Current crowding under a Schottky or space-charge-limited contact

1. Which voltage, and which sign?

Problem. A metal electrode overlaps an n-type channel from its edge x = 0, which faces the rest of the transistor, to the end of the film at x = L. Find the equations for voltage and current under it on these premises. The state is steady, and nothing varies across the width. The metal is an equipotential. The channel is a sheet with one potential φ(x) and a constant sheet resistance Rsh. The vertical current density is a function J(V) of the local voltage between metal and sheet; it is nondecreasing and has the sign of V.

Solution. At a drain, conventional current passes from the metal into the sheet and leaves towards negative x. Put V = φ_metal − φ and count the lateral current per width, i, in that direction, so that Ohm's law reads dφ/dx = Rsh i. At a source, reverse the positive directions of V, J and i. In both cases a strip dx exchanges the current J dx per width with the metal, and

dV/dx = −Rsh i,   di/dx = −J(V),   hence   d²V/dx² = Rsh J(V).   (1)

The boundary conditions are V(0) = V₀ > 0 and i(L) = 0. The edge voltage V₀ is the voltage lost in this one contact. Write i₀ = i(0) for the contact current per width and V_L = V(L) for the far-end voltage.

A negative V_L would make J and i negative near the far end. V would then fall further on the way to the edge, contradicting V₀ > 0. Thus V_L ≥ 0, i ≥ 0, and V decreases from V₀ to V_L.

2. The step that removes x

Problem. Integrate (1) once without specifying J(V), and find what fixes V_L.

Solution. Let F(V) be the area under the vertical law,

F(V) = ∫ J(v) dv, taken from 0 to V.

By (1), the derivative of Rsh i²/2 with respect to x is −Rsh i J. The derivative of F is J dV/dx, which is also −Rsh i J. The two quantities therefore differ by a constant, and i(L) = 0 fixes it:

Rsh i²/2 = F(V) − F(V_L).   (2)

For V_L > 0, integrating dx = −dV/(Rsh i) over the overlap gives

L = ∫ dV/√(2Rsh [F(V) − F(V_L)]), taken from V_L to V₀.   (3)

Equation (3) determines V_L, and (2) at x = 0 then gives i₀. The overlap length enters the current through the single number F(V_L).

3. How long is long?

Problem. Show that F(V_L) vanishes as L → ∞ at fixed V₀, and bound the error made by dropping it at finite L.

Solution. Since V ≥ V_L and J is nondecreasing, i(x) ≥ J(V_L)(L − x). Integrating the first equation of (1) gives

V₀ − V_L ≥ Rsh J(V_L) L²/2.

The same monotonicity gives F(V_L) ≤ V_L J(V_L). Together,

F(V_L) ≤ 2V_L(V₀ − V_L)/(Rsh L²) ≤ V₀²/(2Rsh L²),

because the product V_L(V₀ − V_L) is at most V₀²/4. So F(V_L) tends to zero, and i₀ tends to the long-overlap current

i∞ = √[(2/Rsh) ∫ J(V) dV], with the integral from 0 to V₀.   (4)

Equation (2) turns the bound on F(V_L) into a bound on the current:

0 ≤ i∞² − i₀² ≤ [V₀/(Rsh L)]².   (5)

A sufficient condition for a long overlap is therefore i∞ ≫ V₀/(Rsh L). It involves the bias as well as the geometry. In the long limit the voltage profile follows from the first-order equation

dV/dx = −√(2Rsh F(V)).   (6)

4. What replaces the transfer length?

Problem. Define the effective length L_eff = i₀/J(V₀), the length that would carry the whole current at the edge density. Find i∞ and L_eff for J = KV^p, with K > 0 and p ≥ 0, and check the ohmic case against a direct solution.

Solution. Here F = KV^(p+1)/(p + 1), so for a long overlap

i∞ = √[(2/Rsh) K/(p + 1)] V₀^((p+1)/2),
L_eff = √[2/((p + 1)K Rsh)] V₀^((1−p)/2).   (7)

The exponent of the terminal current is the mean of the vertical exponent p and the lateral exponent 1. With rising bias the current spreads out for p < 1 and crowds towards the edge for p > 1.

For p = 1 write K = 1/ρ_c, with ρ_c the specific contact resistivity. Then L_eff is the transfer length L_T = √(ρ_c/Rsh), independent of bias, and i∞ = V₀/(Rsh L_T). Directly, (1) is solved by V = V₀ cosh[(L − x)/L_T]/cosh(L/L_T). Its slope at the edge gives i₀ = i∞ tanh(L/L_T), which tends to (7) for L ≫ L_T.

5. A saturated barrier does not yet give a saturated current

Problem. Treat a barrier that passes J = J₀ at every V > 0. Find where the resulting law ends, and relate it to a reverse-biased Schottky contact.

Solution. With p = 0 and K = J₀, (7) gives

i∞ = √(2J₀V₀/Rsh), proportional to V₀^(1/2).   (8)

By (6), √V falls linearly with x:

V = V₀(1 − x/ℓ)² for x ≤ ℓ,   ℓ = √(2V₀/(Rsh J₀)).

Beyond ℓ, V, J and i are zero. The current is J₀ℓ, and it grows because the active length grows. Equation (8) holds without correction until ℓ reaches L, at V₀ = Rsh J₀L²/2. At higher voltage the whole overlap is active and i₀ = J₀L. At V₀ = Rsh J₀L² this current makes the upper bound in (5) an equality, so that bound cannot be lowered by a constant factor.

For the Schottky contact take thermionic emission over a bias-independent barrier of height qΦ, with Boltzmann statistics and an isotropic parabolic band of mass m*. The saturation density is

J₀ = A*T² exp(−Φ/V_t),   A* = 4πq m* k²/h³,   V_t = kT/q,   (9)

where q is the elementary charge, k Boltzmann's constant, h Planck's constant and T the temperature. At the source of an n-type channel the metal is negative with respect to the sheet, which is reverse bias, and J = J₀[1 − exp(−V/V_t)]. Equation (4) gives

i∞² = (2J₀/Rsh)[V₀ − V_t + V_t exp(−V₀/V_t)].

For V₀ ≫ V_t this is (8) with V₀ replaced by V₀ − V_t.

6. Why a square law appears as a three-halves law

Problem. Let the vertical path be a trap-free layer of thickness d, permittivity ε and constant mobility μ. It is fed by an injecting boundary and carries a drift current of injected carriers, with no carriers of its own. Find the current and its distribution.

Solution. Under these conditions the Mott–Gurney law gives J = KV² with K = 9εμ/(8d³). With p = 2, (7) becomes

i∞ = √[(2/3) K/Rsh] V₀^(3/2).   (10)

Equation (6) now says that V^(−1/2) rises linearly with x, so

V = V₀/(1 + x/λ)²,   i = i∞/(1 + x/λ)³,   λ = √(6/(Rsh K V₀)).

The decay is algebraic, and L_eff = λ/3. Since i∞ = 2V₀/(Rsh λ), the bound (5) reads 1 − (i₀/i∞)² ≤ λ²/(4L²). Raising the bias shortens λ and tightens this bound, whereas for the saturated barrier it eventually ends the long-overlap regime.

7. Reading the result backwards

Problem. Given i∞(V₀) and Rsh, recover the vertical law.

Solution. Square (4) and differentiate with respect to V₀:

J(V₀) = Rsh i∞ di∞/dV₀.   (11)

No functional form of J is needed, and L does not appear. Dividing by i∞ shows that the differential contact resistance times the width is dV₀/di∞ = Rsh L_eff, which extends the ohmic relation V₀/i∞ = Rsh L_T. By (7), a constant slope of ln i∞ against ln V₀ equals (p + 1)/2 and so gives the vertical exponent p.

8. Where a doubled ideality factor comes from

Problem. At the drain of an n-type channel the metal is positive with respect to the sheet, so a Schottky contact there is forward-biased. Take J = J₀[exp(u) − 1], with u = V/V_n, V_n = nV_t and a constant ideality factor n. For a long overlap find the current, the apparent ideality factor n_app = (1/V_t) dV₀/d(ln i₀) and the current distribution.

Solution. Here F = J₀V_n[exp(u) − 1 − u]. With u₀ = V₀/V_n, (4) gives

i∞ = i_s √(exp(u₀) − 1 − u₀),   i_s = √(2J₀V_n/Rsh).   (12)

For u₀ ≪ 1 the radicand is u₀²/2 to leading order. This is the ohmic case with ρ_c = V_n/J₀ and L_T = √(V_n/(Rsh J₀)). At any bias, differentiating the logarithm of (12) gives

n_app = 2n [1 − u₀/(exp(u₀) − 1)].

For exp(u₀) ≫ 1 + u₀ the current becomes i_s exp(V₀/(2V_n)), and n_app tends to 2n. The square root also halves the barrier in the prefactor. By (9), with Φ, n and Rsh independent of temperature, ln(i_s/T^(3/2)) plotted against 1/T has the slope −qΦ/(2k).

Wherever exp(u) ≫ 1 + u, we have F = V_nJ to leading order, and (2) gives J = Rsh i²/(2V_n). Then di/dx = −Rsh i²/(2V_n), whose solution is

i = i₀/(1 + x/λ_f),   λ_f = 2V_n/(Rsh i₀).   (13)

Half the current crosses the barrier within λ_f of the edge, and L_eff = λ_f. At a given current this length is independent of the barrier height.

9. A short contact can become long

Problem. Solve the forward diode for finite L when exp(u_L) ≫ 1, where u_L = V_L/V_n. In this range take J = J₀ exp(u); the term dropped is at most the fraction exp(−u_L) of the term kept.

Solution. Equation (1) becomes d²u/dx² = exp(u)/L_T². Try

u = u_L − 2 ln cos[θ(1 − x/L)],   0 < θ < π/2,

which has zero slope at x = L. Its second derivative is (2θ²/L²)/cos²[θ(1 − x/L)], so it is a solution if

exp(u_L) = 2θ²L_T²/L².   (14)

The lateral current is i = i_c θ tan[θ(1 − x/L)], with i_c = 2V_n/(Rsh L). At the edge,

i₀ = i_c θ tan θ,   V₀ = V_L − 2V_n ln cos θ,   L_eff = L sin θ cos θ/θ.   (15)

Since θ tan θ rises from zero to infinity, each current fixes one θ. The long-overlap current at the same V₀ is i_s exp(u₀/2) = i_c θ/cos θ, and therefore

i₀/i∞ = sin θ.

Dividing dV₀/dθ by V_t d(ln i₀)/dθ gives

n_app = 2n (1 + θ tan θ)/(1 + θ tan θ + θ cot θ).   (16)

Because 0 < θ cot θ < 1, this lies between n and 2n. For J₀L ≪ i₀ ≪ i_c, θ is small, the injection is uniform and n_app approaches n. For i₀ ≫ i_c, θ approaches π/2, the current approaches i∞ and n_app approaches 2n.

By (14), the premise exp(u_L) ≫ 1 requires L ≪ L_T, a contact that is short at zero bias. At high current its far-end voltage tends to V_n ln[π²L_T²/(2L²)], not to zero. Equation (4) applies nevertheless, because F(V_L)/F(V₀), which is cos²θ in this range, tends to zero.

10. The forward-biased drain diode on a ZnO channel

Problem. Model a drain contact on ZnO at T = 300 K with an overlap L = 10 µm. Use the electron mass m* = 0.24 mₑ, with mₑ the free-electron mass (compiled low-temperature value, Karazhanov 2005), and assume that it holds at T. Take an assumed barrier Φ = 0.6 V, an assumed ideality factor n = 1 and an assumed constant sheet resistance Rsh = 20000 Ω per square. The drain current is imposed, and the whole vertical voltage drops across the barrier. Follow the contact from i₀ = 0.01 A/m to 10 A/m, and find what an analysis that assumes uniform injection would report. All results are those of this model.

Solution. Equation (9) gives A* = 28.8 A/(cm² K²) and J₀ = 2.16 × 10⁻⁴ A/cm², with V_n = 25.9 mV. The zero-bias transfer length is L_T = 773 µm, so at zero bias the overlap is short. The crossover current is i_c = 0.259 A/m. Solving θ tan θ = i₀/i_c and using (14) to (16) gives:

i₀ (A/m) | θ | V₀ (V) | V_L (V) | L_eff (µm) | n_app | i₀/i∞
0.01 | 0.195 | 0.159 | 0.158 | 9.75 | 1.025 | 0.194
0.1 | 0.585 | 0.224 | 0.215 | 7.87 | 1.222 | 0.552
1 | 1.257 | 0.315 | 0.255 | 2.34 | 1.845 | 0.951
10 | 1.531 | 0.432 | 0.265 | 0.258 | 1.997 | 0.999

The dropped fraction exp(−u_L) is largest in the first row, where it is 0.0022. Inserting that row's unrounded voltages into (3), with the full diode law, returns L = 10.01 µm.

At the highest current, the long-overlap law (12) gives V₀ = 0.432 V. This lies 0.040 mV below the finite-overlap value, although the far end still stands at 0.265 V. By (13), half the current crosses within λ_f = 0.259 µm of the edge. The edge density is 3870 A/cm², which is 38.7 times the mean density i₀/L.

Uniform injection would give V₀ = V_n ln[1 + i₀/(J₀L)] = 0.337 V at this current, too low by 95 mV. Applied to the high-current branch, that analysis would report an ideality factor of 2.00. It would also equate the intercept of the asymptote, i_s = 0.00236 A/m, with J₀L. Since i_s/(J₀L) = (L_T/L)√2, it would report the barrier

Φ_app = Φ − V_t ln[(L_T/L)√2] = 0.479 V,

too low by 0.121 V. Reading the same asymptote through (12) gives n = n_app/2 and J₀ = Rsh i_s²/(2V_n), and (9) then returns the model's barrier of 0.6 V.

Solving θ tan θ = i₀/i_c at each current and using (14) and (15) gives the edge and far-end voltages plotted here for the same contact, with L = 10 µm and T = 300 K. Well below i_c = 0.259 A/m the two nearly coincide and follow the uniform-injection law. Above i_c, V_L levels off while V₀ joins the long-overlap law (12), whose doubled slope on this logarithmic current axis is the apparent ideality factor 2n.

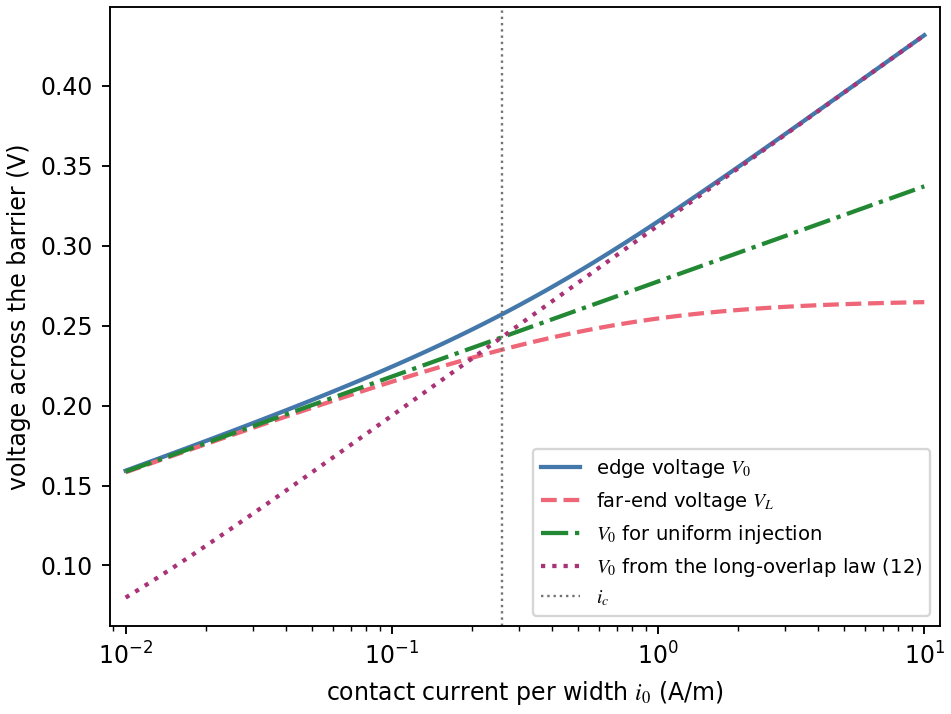

